# Equilibrium kink density on a close-packed step

A step edge at a temperature above zero carries kinks. This guide derives two densities for a step whose kinks are independent: the fraction of sites that carry a kink of any depth, and the mean number of unit kinks per site. Pause at each **Predict** and write down an answer before reading on.

## 1. The model and its conventions

The setting is a model of an S$_A$ step on Si(001). This is a single-layer step whose edge runs parallel to the dimer rows of the upper terrace. Divide the edge into columns, each one dimer unit wide, labelled $i=0,1,\dots,N$. The edge position in column $i$ is an integer $h_i$, measured normal to the mean edge in dimer units of depth and positive towards the lower terrace. Both densities are counts per site, so no length in metres enters.

The premises are:

1. **Solid-on-solid edge.** Each column has one edge position, so the edge has no overhangs.
2. **Free edge.** Column 0 is held at $h_0=0$. The other $h_i$ may take any integer value, and no neighbouring step restricts them.
3. **Equilibrium with the terrace.** Adding a dimer unit to the upper terrace and removing it from the reservoir of adatoms has zero net cost, apart from the change in edge shape.
4. **Kink energy.** A jump of depth $d$ between neighbouring columns costs $d\,\varepsilon$. Here $\varepsilon>0$ is an assumed parameter, independent of temperature. There is no further energy for corners and no interaction between jumps.

Define the jump at site $i$ as

$$n_i=h_i-h_{i-1},\qquad i=1,\dots,N .$$

Site $i$ is *kinked* if $n_i\neq0$. A jump with $|n_i|=3$ counts as one kinked site and as three unit kinks. These two ways of counting lead to the two densities.

**Predict:** which configurations of the edge have the same energy as one with jumps $(2,0,-1)$?

Premise 4 gives the energy

$$E=E_0+\varepsilon\sum_{i=1}^{N}|n_i| ,$$

where $E_0$ belongs to the straight edge. By premise 3 there is no term in $\sum_i h_i$. The energy therefore depends on the sum of the depths, and every configuration of three jumps whose depths add up to 3 has the same energy as $(2,0,-1)$.

## 2. From the whole edge to one site

The Boltzmann weight of a configuration, relative to the straight edge, is

$$e^{-(E-E_0)/k_BT}=\prod_{i=1}^{N}x^{|n_i|},\qquad x=e^{-\varepsilon/k_BT}.$$

Since $\varepsilon>0$ and $T>0$, we have $0<x<1$.

**Predict:** the weight is a product over jumps. What else is needed before the jumps can be called independent?

The allowed values of one jump must not depend on the others. They do not: given $h_0=0$, any list of integers $(n_1,\dots,n_N)$ fixes one edge through $h_i=n_1+\dots+n_i$, and any edge fixes one such list. Summing over edges is thus the same as summing over each jump separately:

$$Z_N=\sum_{n_1=-\infty}^{\infty}\cdots\sum_{n_N=-\infty}^{\infty}\ \prod_{i=1}^{N}x^{|n_i|}=z^N,\qquad z=\sum_{n=-\infty}^{\infty}x^{|n|}.$$

The joint probability factorises in the same way, so the jumps are independent and share the distribution $P(n)=x^{|n|}/z$.

## 3. The single-site sum

**Predict:** how many values of $n$ have depth $d$? Treat $d=0$ separately.

Depth 0 occurs once. Each depth $d\ge1$ occurs twice, as an advance and as a retreat of the edge. Hence

$$z=1+2\sum_{d=1}^{\infty}x^d .$$

For the remaining sum, multiply a finite piece by $1-x$. All interior terms cancel:

$$(1-x)\sum_{d=1}^{M}x^d=x-x^{M+1}.$$

Because $0<x<1$, the last term vanishes as $M\to\infty$, and the sum is $x/(1-x)$. Therefore

$$z=1+\frac{2x}{1-x}=\frac{1+x}{1-x},\qquad P(n)=\frac{1-x}{1+x}\,x^{|n|}.$$

## 4. The fraction of kinked sites

**Predict:** to find the probability of a kink of any depth, which single probability do you need?

The probability of a straight site is enough, because a site is either straight or kinked:

$$p=1-P(0)=1-\frac{1-x}{1+x}.$$

Putting both terms over $1+x$ gives the first result:

$$\boxed{\,p=\frac{2x}{1+x}\,}$$

By symmetry, half of this fraction belongs to advances and half to retreats.

Compare $p$ with $2x$. The ratio of the probability of depth 1 to that of a straight site is $2x$, since two jumps of weight $x$ compete with one of weight 1. The fraction $p$ differs from this ratio in two ways: it includes the deeper kinks, and it is normalised by the weight of all states.

## 5. The mean number of unit kinks

The second density is the mean depth per site, $m=\langle|n|\rangle$. Here a tail probability saves work. Adding the probabilities of all depths from $d\ge1$ upwards gives

$$P(|n|\ge d)=2\,\frac{1-x}{1+x}\sum_{k=d}^{\infty}x^k=2\,\frac{1-x}{1+x}\,\frac{x^d}{1-x}=\frac{2x^d}{1+x}.$$

For $d=1$ this is $p$, as it must be.

**Predict:** how do you get the mean depth from these tails without another weighted sum?

Write the depth as a count of its units. A jump of depth $k$ contributes once to each of the tails $d=1,2,\dots,k$, and so $k$ times in total. All terms are non-negative, so they may be summed in any order:

$$m=\sum_{d=1}^{\infty}P(|n|\ge d)=\frac{2}{1+x}\sum_{d=1}^{\infty}x^d=\frac{2}{1+x}\,\frac{x}{1-x}.$$

This is the second result:

$$\boxed{\,m=\frac{2x}{1-x^2}\,}$$

**Check by a second route.** Applying $x\,d/dx$ to $x^{|n|}$ brings down a factor $|n|$. Within $0<x<1$ the power series may be differentiated term by term, so

$$m=\frac{x}{z}\frac{dz}{dx}=x\,\frac{d}{dx}\bigl[\ln(1+x)-\ln(1-x)\bigr]=\frac{x}{1+x}+\frac{x}{1-x}=\frac{2x}{1-x^2}.$$

The two routes agree.

## 6. What the two densities say together

**Predict:** is $m$ larger or smaller than $p$, and what does the ratio $m/p$ mean?

Dividing the boxed results gives

$$\frac{m}{p}=\frac{1}{1-x}.$$

This ratio exceeds 1. It is the mean depth of a kink, averaged over kinked sites, because straight sites add nothing to $m$. As $x\to0$ the ratio tends to 1, and both densities approach $2x$.

With $b=\varepsilon/k_BT$, multiplying numerator and denominator by suitable powers of $e^{b}$ gives the equivalent forms

$$p=\frac{2}{e^{b}+1},\qquad m=\frac{1}{\sinh b}.$$

Both decrease as $b$ grows. At fixed $\varepsilon$, both densities therefore rise with temperature.

The curves of $m$ and $p$ draw together as $b$ grows and separate towards small $b$, where deeper kinks become common. Both densities are plotted per site against $b=\varepsilon/k_BT$, the only parameter they depend on, together with their common limit $2x$. On the logarithmic scale this limit is a straight line, with $m$ above it and $p$ below.

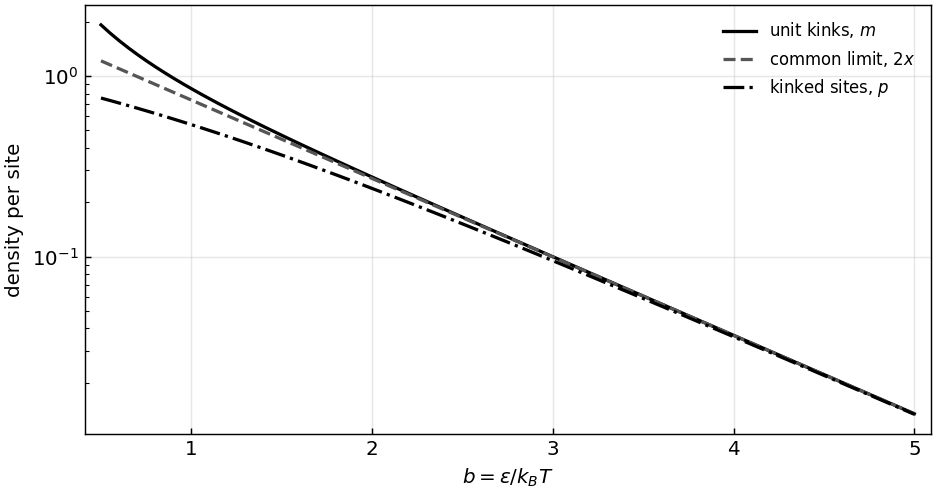

The first result can also be inverted. From $p(1+x)=2x$ follows $x=p/(2-p)$, and hence

$$\varepsilon=k_BT\,\ln\frac{2-p}{p}.$$

Within the model, a counted fraction of kinked sites at a known temperature thus fixes the kink energy.

## 7. Does the edge keep its direction?

The derivation left the far end of the step free. A close-packed step should nevertheless run along its close-packed direction.

**Predict:** what are the mean and the variance of $h_N$?

The distribution $P(n)$ is even and $\langle|n|\rangle$ is finite, so $\langle n\rangle=0$ and $\langle h_N\rangle=0$. For the variance, apply $x\,d/dx$ twice to $z$. The first application gives

$$x\frac{dz}{dx}=\frac{2x}{(1-x)^2},$$

and the second gives

$$x\frac{d}{dx}\,\frac{2x}{(1-x)^2}=\frac{2x(1+x)}{(1-x)^3}.$$

Division by $z$ yields

$$\langle n^2\rangle=\frac{2x}{(1-x)^2}.$$

The jumps are independent with zero mean, so their variances add: $\langle h_N^2\rangle=N\langle n^2\rangle$. The root-mean-square slope of the edge is

$$\frac{\sqrt{\langle h_N^2\rangle}}{N}=\sqrt{\frac{\langle n^2\rangle}{N}},$$

which tends to zero as $N\to\infty$. The long free step thus has the close-packed direction as its mean direction.

## 8. Distance between kinked sites

Start at a kinked site of a long step and walk along the edge. Let $G$ be the number of sites to the next kinked one.

**Predict:** what must happen for $G$ to be at least $g$?

The first $g-1$ sites met must all be straight. By independence this has probability $(1-p)^{g-1}$. Summing the tails as in section 5 gives

$$\langle G\rangle=\sum_{g=1}^{\infty}(1-p)^{g-1}=\frac1p=\frac{1+x}{2x}.$$

The mean distance is the reciprocal of the kinked fraction. It is not the reciprocal of $m$, because several unit kinks can share one site.

The number $K$ of kinked sites among $N$ follows from the same independence. Each site contributes 1 with probability $p$ and 0 otherwise, which has mean $p$ and variance $p-p^2$. Adding over sites,

$$\langle K\rangle=Np,\qquad \sigma_K=\sqrt{Np(1-p)}.$$

## 9. Numerical illustration: a model S$_A$ step

Take the model S$_A$ step at 800 K, with an assumed kink energy $\varepsilon$ of 0.15 eV per dimer unit of depth. The numbers below are results of this model.

**Predict:** which quantity should be computed first?

Both densities depend on $x$ alone, so start there. The thermal energy $k_BT$ is 68.9 meV, the ratio $\varepsilon/k_BT$ is 2.18, and $x$ is 0.114. The boxed formulas then give:

| Quantity | Formula | Value |
|---|---|---|
| fraction of kinked sites | $p=2x/(1+x)$ | 0.204 |
| mean unit kinks per site | $m=2x/(1-x^2)$ | 0.230 |
| mean depth of a kink, in dimer units | $1/(1-x)$ | 1.13 |
| mean distance between kinked sites, in dimer units | $1/p$ | 4.90 |

The kinked fraction divides among the depths as follows:

| Depth | Formula | Probability per site |
|---|---|---|
| 1 | $2x(1-x)/(1+x)$ | 0.181 |
| 2 | $2x^2(1-x)/(1+x)$ | 0.0205 |
| 3 or more | $2x^3/(1+x)$ | 0.00263 |

The three probabilities add up to $p$, since the rows cover every non-zero depth once.

For a stretch of 1000 sites, the expected number of kinked sites is 204, with a standard deviation of 12.7. The expected number of unit kinks on the same stretch is 230. The difference between the two expected numbers, 26.1, counts the units of depth beyond the first at each kinked site.